**Premises.** Depth $x$ runs into a semiconductor of permittivity $\varepsilon_s$; $E$ is the upward field and $q$ the elementary charge. Donors of uniform density $N_D$ fill a layer thicker than its depletion region. Acceptors of density $N_A(x)>N_D$ form the extension, $0<x<t$, which is fully depleted with all dopants ionised. Numbers belong to a model of aluminium-implanted 4H-SiC with fixed critical field $E_c$ = 2.5 MV/cm and assumed values $\varepsilon_s/\varepsilon_0$ = 10, $N_D$ = 10¹⁶ cm⁻³ and $t$ = 0.5 µm.

**What dimensions fix.** The units of $\varepsilon_s$, $E_c$ and $q$ are C/(V m), V/m and C. A product $\varepsilon_s^aE_c^bq^c$ is a sheet density when $a+c=0$, $a=b$ and $a+b=2$, giving

$$D_0=\varepsilon_sE_c/q,$$

here 1.38 × 10¹³ cm⁻². The doping adds a length $W=D_0/N_D$ = 13.8 µm.

**What Gauss's law adds.** In planar geometry $\varepsilon_s\,dE/dx=q(N_A-N_D)$. With zero surface field, $E$ peaks at the junction:

$$\varepsilon_sE(t)=qD,\qquad D=\int_0^t(N_A-N_D)\,dx.$$

Setting $E(t)=E_c$ gives the net dose $D=D_0$ for any depth and profile. Below the junction the field falls linearly to zero over the distance $W$.

**Where depth enters.** The implant must also compensate the donors. With $\tau=t/W$ and uniform $N_A$, the field profile is triangular, and the implanted dose and potential drop are

$$D_{\rm Al}=D_0(1+\tau),\qquad V=\tfrac12E_cW(1+\tau).$$

For $\tau\ll1$ they approach $D_0$ and $\varepsilon_sE_c^2/(2qN_D)$, with relative correction $\tau$. For $\tau\gg1$ they approach $N_Dt$ and $E_ct/2$, with relative correction $1/\tau$. The crossover is $t=W$. Here $\tau$ = 0.0362, $D_{\rm Al}$ = 1.43 × 10¹³ cm⁻² and $V$ = 1.79 kV.

**What "no field above" hides.** Fill $x<0$ with a dielectric of permittivity $r\varepsilon_s$ carrying upward field $E_a$, and add interface charge $qN_s$ per area. Then $\varepsilon_s[rE_a-E(0^+)]=qN_s$, and $E(t)=E_c$ requires

$$\frac{D}{D_0}=1+\frac{N_s}{D_0}-\frac{rE_a}{E_c},$$

provided this is positive. Both corrections are linear, and they overtake the leading term at $|N_s|=D_0$ and $|E_a|=E_c/r$. For an assumed $r$ = 0.4, the latter is 6.25 MV/cm. An assumed $N_s$ = 10¹² cm⁻² raises the dose by 7.2%; an assumed $E_a$ = 0.5 MV/cm lowers it by 8.0%.

**Where thinness matters.** Concentrate the extension's charge at $x=t$ and add a small lateral dose ripple $\delta D\cos ky$, keeping the other charges fixed. To first order the potential ripple vanishes at the depletion edge $x=t+W$, where the unperturbed field is zero. By Laplace's equation and the interface conditions, it is proportional to $e^{kx}$ in the dielectric, $\cosh kx+r\sinh kx$ above the sheet and $\sinh k(t+W-x)$ below.

The logarithmic slopes at the sheet divide its flux upward and downward in the ratio $g:\coth kW$. The field ripple just below it therefore has amplitude $fq\,\delta D/\varepsilon_s$, with

$$f=\frac1{1+g\tanh kW},\qquad g=\frac{r+\tanh kt}{1+r\tanh kt}.$$

For $t\ll W$ and $r\le1$, using $\tanh z\approx z$ at small $z$ and $1-2e^{-2z}$ at large $z$ gives three regimes. The last column uses the unexpanded $f$.

| Regime | Expansion of $f$ | Sample $2\pi/k$ (µm) | $f$ |
|---|---|---|---|
| $kW\ll1$ | $1-rkW+[r^2-(1-r^2)\tau](kW)^2$ | 1000 | 0.966 |
| $kt\ll1\ll kW$ | $\frac1{1+r}\left[1-(1-r)kt+\frac{2r}{1+r}e^{-2kW}\right]$ | 20 | 0.657 |
| $kt\gg1$ | $\frac12\left[1+\frac{1-r}{1+r}e^{-2kt}+e^{-2kW}\right]$ | 1 | 0.500 |

The crossover wavelengths are $2\pi W$ = 86.8 µm and $2\pi t$ = 3.14 µm. With $r\le1$, depth drops out of $f$ for $kt\ll1$, and when also $kW\ll1$ the amplitude $\delta E$ of the field ripple just below the sheet obeys the planar rule $\varepsilon_s\,\delta E=q\,\delta D$.

The factor $f$ is plotted against the ripple wavelength for $r$ = 0.4, $t$ = 0.5 µm and $W$ = 13.8 µm, together with its thin limit $1/(1+r\tanh kW)$. It rises from $1/2$ at wavelengths below $2\pi t$ to the planar value 1 well beyond $2\pi W$, and the middle regime appears only as a shoulder near $1/(1+r)$ = 0.714. The thin limit follows the full result at long wavelengths but levels off at $1/(1+r)$, so it overestimates the field ripple at short ones.

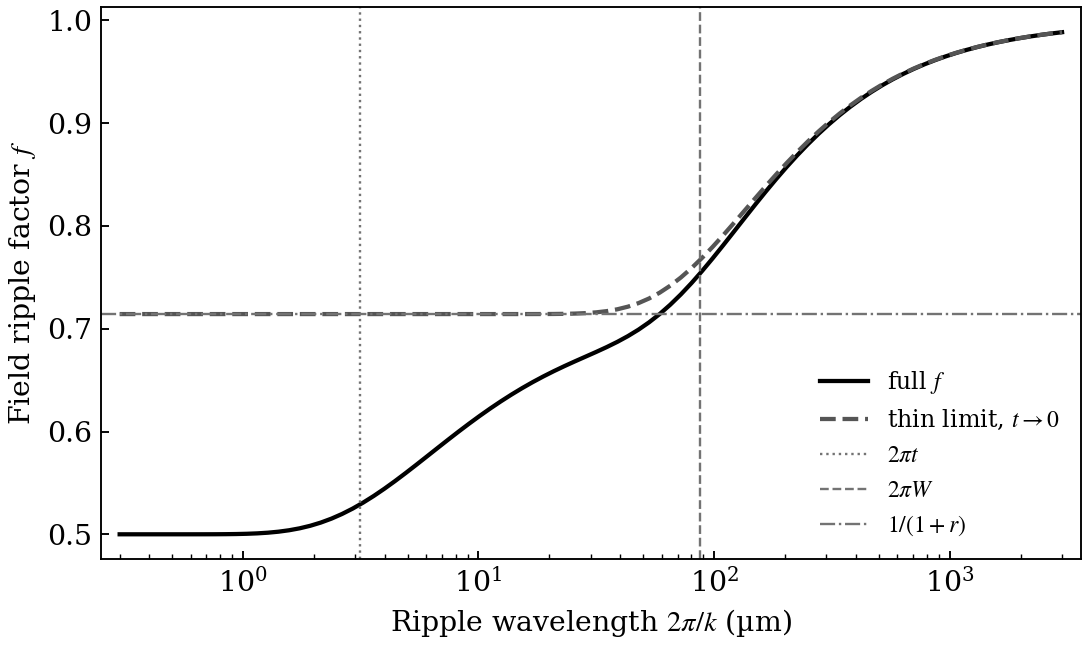

